\section*{Overheating of a finite slab in molecular-dynamics abrasion}

A molecular-dynamics scratch cell takes in friction work at its top face and gives it up to a thermostat at its bottom. We show that a phonon model with two basis functions gives the steady mean surface heating
\begin{equation}\label{eq:result}
\Delta_2=\frac{F_tV}{Ak}\left(L+\frac{4M}{3}\right),
\end{equation}
and we then bound its distance from the solution with all phonon directions resolved. Here $F_t$ is the friction force, $V$ the sliding speed, $A$ the area of the periodic cell, $L$ the depth above the thermostat, $k$ the bulk thermal conductivity and $M$ the phonon mean free path.

\subsection*{Premises and conventions}

The results hold under four premises.
\begin{enumerate}
\item The slab fills $0\le z\le L$, with $z$ pointing down, and is periodic in both lateral directions. Temperatures are rises above the thermostat temperature, and their area means are steady.
\item The whole friction power enters the slab as heat, so the mean downward flux is $q=F_tV/A>0$.
\item Heat is carried by grey phonons, which have a single speed $v$ and a single mean free path $M$. These and the heat capacity per volume $C$ are independent of position and temperature. Scattering conserves energy and redistributes it isotropically.
\item Both faces are black: each absorbs the phonons that reach it and emits isotropically at its own temperature. The lower face is the thermostat. The upper face is a thin thermalised layer that receives the friction power, and the area mean of its temperature rise is the surface heating $\Delta$.
\end{enumerate}

Let $\mu$ be the cosine of the angle between a phonon's direction and the $z$ axis. Define $\theta(z,\mu)$ so that $C\theta\,d\mu/2$ is the area-averaged excess energy density of the phonons in $d\mu$. Lateral derivatives integrate to zero over a periodic cell. Wherever the abrasive touches, the averaged Boltzmann equation is therefore
\begin{equation}\label{eq:bte}
M\mu\,\frac{\partial\theta}{\partial z}=T-\theta,
\end{equation}
with local temperature rise and heat flux
\begin{equation}\label{eq:moments}
T=\frac12\int_{-1}^{1}\theta\,d\mu,\qquad
q=\frac{Cv}{2}\int_{-1}^{1}\mu\theta\,d\mu .
\end{equation}
The black faces require
\begin{equation}\label{eq:bc}
\theta(0,\mu)=\Delta,\qquad \theta(L,-\mu)=0\qquad(0<\mu\le1).
\end{equation}

\subsection*{The two-function model}

An isotropic $\theta$ carries no flux, so the shortest Legendre expansion that conducts heat has the two basis functions $1$ and $\mu$:
\begin{equation}\label{eq:ansatz}
\theta(z,\mu)=T(z)+\mu\,g(z).
\end{equation}
Equation~\eqref{eq:bte} becomes $M\mu T'+M\mu^2g'=-\mu g$, where a prime denotes $d/dz$. It holds for every $\mu$ when $g'=0$ and $MT'=-g$. The flux is then
\begin{equation}\label{eq:fourier}
q=\frac{Cv}{3}\,g=-kT',\qquad k=\frac{CvM}{3}.
\end{equation}
This is Fourier's law; it identifies the bulk conductivity and fixes $g=qM/k$.

With $g\ne0$, the form~\eqref{eq:ansatz} cannot be constant over a half range of $\mu$. The model therefore replaces~\eqref{eq:bc} by the Marshak conditions, which match the energy flux emitted by each face. Writing $\Delta_2$ for the model's surface heating, we have
\begin{align}
2\int_0^1\mu\,\theta(0,\mu)\,d\mu&=T(0)+\frac{2g}{3}=\Delta_2,\label{eq:top}\\
2\int_0^1\mu\,\theta(L,-\mu)\,d\mu&=T(L)-\frac{2g}{3}=0.\label{eq:bottom}
\end{align}
Integrating $T'=-q/k$ upward from~\eqref{eq:bottom} gives the profile
\begin{equation}\label{eq:profile}
T(z)=\frac{q}{k}\left(L-z+\frac{2M}{3}\right),
\end{equation}
and inserting $T(0)$ into~\eqref{eq:top} gives~\eqref{eq:result}.

The heating is the sum of three temperature steps in series:
\begin{equation}\label{eq:series}
\Delta_2=\underbrace{\frac{2q}{Cv}}_{\text{surface jump}}
+\underbrace{\frac{qL}{k}}_{\text{crystal}}
+\underbrace{\frac{2q}{Cv}}_{\text{thermostat jump}} .
\end{equation}
The middle term is the Fourier estimate $\Delta_F=qL/k$. The length $4M/3$ belongs to the temperature of the emitting layer. The energy density of the crystal just beneath that layer corresponds to $T(0)=q(L+2M/3)/k$, which contains one jump instead of two.

\subsection*{Comparison with the general grey problem}

Now let $\theta$ satisfy~\eqref{eq:bte} and~\eqref{eq:bc} in every direction, and keep $g=qM/k$ as an abbreviation. Integrating~\eqref{eq:bte} over $\mu$ shows that the flux is constant, so $\int_{-1}^1\mu\theta\,d\mu=2g/3$ at each depth. Multiplying~\eqref{eq:bte} by $\mu$ and by $\theta$ in turn, and integrating over $\mu$ and $z$, gives
\begin{align}
M\left[\int_{-1}^1\mu^2\theta\,d\mu\right]_{z=L}^{z=0}&=\frac{2gL}{3},\label{eq:second}\\
\frac M2\left[\int_{-1}^1\mu\theta^2\,d\mu\right]_{z=L}^{z=0}&=\int_0^L\!dz\int_{-1}^1(\theta-T)^2\,d\mu .\label{eq:square}
\end{align}

The difference of two solutions with the same $\Delta$ has no incoming phonons, so for it the left side of~\eqref{eq:square} cannot be positive. That difference is thus isotropic, hence independent of $z$ by~\eqref{eq:bte}, hence zero. The solution is unique and shares the symmetry of the problem, $\theta(z,\mu)=\Delta-\theta(L-z,-\mu)$.

For $\mu>0$ let $u(\mu)=\theta(L,\mu)$ describe the phonons arriving at the thermostat. By symmetry, those returning to the surface have $\theta(0,-\mu)=\Delta-u(\mu)$. Define
\begin{equation}
s=\Delta-\frac{gL}{M},\qquad J=\int_0^1\mu u^2\,d\mu ,
\end{equation}
so that $s$ is the excess over the Fourier estimate. The flux at $z=L$ and equation~\eqref{eq:second} give
\begin{equation}\label{eq:umoments}
\int_0^1\mu u\,d\mu=\frac{2g}{3},\qquad \int_0^1\mu^2u\,d\mu=\frac s3 .
\end{equation}

The left side of~\eqref{eq:square} equals $M(2g\Delta/3-J)$. Since $\int_{-1}^1\mu(\theta-T)\,d\mu=2g/3$, the Cauchy--Schwarz inequality makes the right side at least $2g^2L/3$. Hence $J\le2gs/3$. Applying the same inequality, with weight $\mu$, to each integral in~\eqref{eq:umoments} yields
\begin{equation}
\left(\frac{2g}{3}\right)^2\le\frac J2\le\frac{gs}{3},\qquad
\left(\frac s3\right)^2\le\frac J4\le\frac{gs}{6}.
\end{equation}
The first chain gives $s\ge4g/3$ and the second $s\le3g/2$. For any depth, therefore,
\begin{equation}\label{eq:bounds}
\Delta_2\le\Delta\le\Delta_+,\qquad
\Delta_+=\frac{F_tV}{Ak}\left(L+\frac{3M}{2}\right).
\end{equation}
The two-function result is a lower bound on the general grey heating, and its relative error obeys
\begin{equation}\label{eq:error}
0\le\frac{\Delta-\Delta_2}{\Delta_2}\le\frac{M}{6L+8M}<\frac18 .
\end{equation}

For $L/M\to\infty$ this error vanishes and both heatings approach $\Delta_F$ in ratio. For $L/M\to0$ phonons cross without scattering, so $u=\Delta$ and~\eqref{eq:moments} gives $\Delta=4q/(Cv)$, which is also the limit of~\eqref{eq:series}. Equation~\eqref{eq:result} thus interpolates between the diffusive and ballistic limits of the general problem and reproduces both.

\subsection*{Numbers for a scratch cell}

Take a model slab standing for silicon carbide, of depth $L=30$~nm, scratched by a diamond tip at $V=200$~m/s. We assume $F_t=1000$~nN, $A=400$~nm$^2$, $k=300$~W/(m\,K), $C=4$~J/(cm$^3$\,K) and $v=6000$~m/s. The numbers below belong to this model.

The mean free path is $M=3k/(Cv)=37.5$~nm, which exceeds the depth. The friction power of 0.200~mW gives $q=500$~GW/m$^2$. The drop across the crystal is $\Delta_F=50$~K and each jump is 41.7~K. The top of the crystal lies at $T(0)=91.7$~K, and the surface heating is
\begin{equation}
\Delta_2=133~\mathrm{K},
\end{equation}
or 2.67 times the Fourier estimate. By~\eqref{eq:bounds}, the general grey solution lies between this value and 144~K.

The table varies the depth with the other parameters fixed; its last column is the bound~\eqref{eq:error}.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$L$ (nm) & $\Delta_F$ (K) & $\Delta_2$ (K) & $\Delta_+$ (K) & error bound (\%)\\
\hline
3 & 5.0 & 88.3 & 98.8 & 11.8\\
30 & 50.0 & 133.3 & 143.8 & 7.8\\
300 & 500.0 & 583.3 & 593.8 & 1.8\\
\hline
\end{tabular}
\end{center}

Moving the thermostat closer to the surface cannot bring the heating below $4q/(Cv)=83.3$~K. This floor, like the whole of $\Delta$, is proportional to $F_tV/A$. By~\eqref{eq:bounds}, a sufficient condition for keeping the heating within a target $\Delta_*$ is
\begin{equation}
V\le\frac{Ak\,\Delta_*}{F_t\,(L+3M/2)} .
\end{equation}
For $\Delta_*=10$~K, at unchanged friction force and a depth of 30~nm, the condition is met by slowing the tip to 13.9~m/s, or by keeping 200~m/s and enlarging the cell area by a factor of 14.4.

Compared with the Fourier estimate $\Delta_F$, which falls in proportion to the depth, the two-function heating $\Delta_2$ levels off for $L\ll M$ at the ballistic floor of 83.3~K and approaches $\Delta_F$ in ratio only for $L\gg M$. The figure shows both against $L$, together with the upper bound $\Delta_+$, at fixed $q=500$~GW/m$^2$, $k=300$~W/(m\,K) and $M=37.5$~nm. At every depth the general grey solution lies in the narrow strip between $\Delta_2$ and $\Delta_+$.

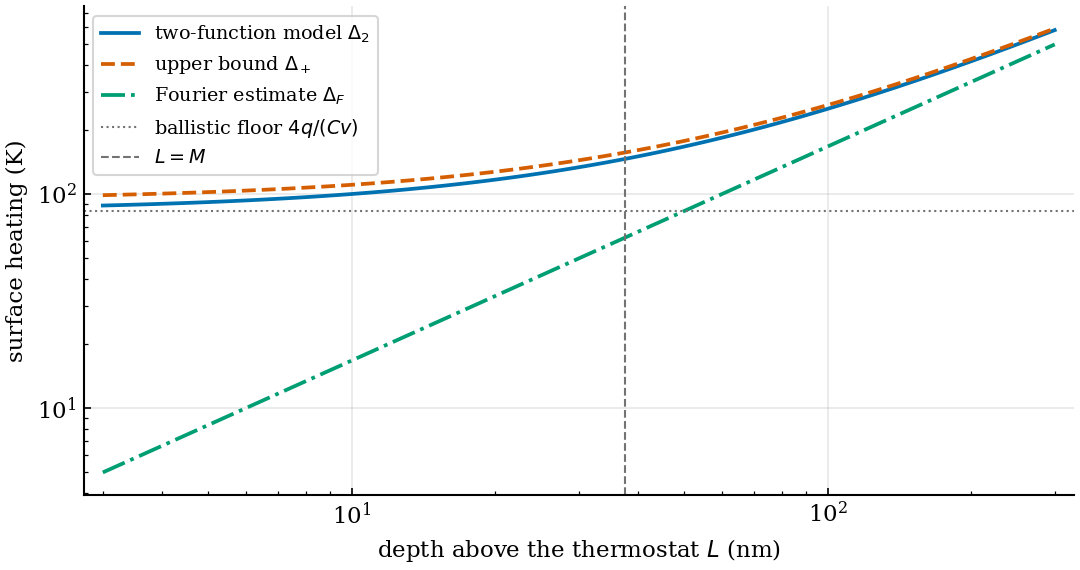

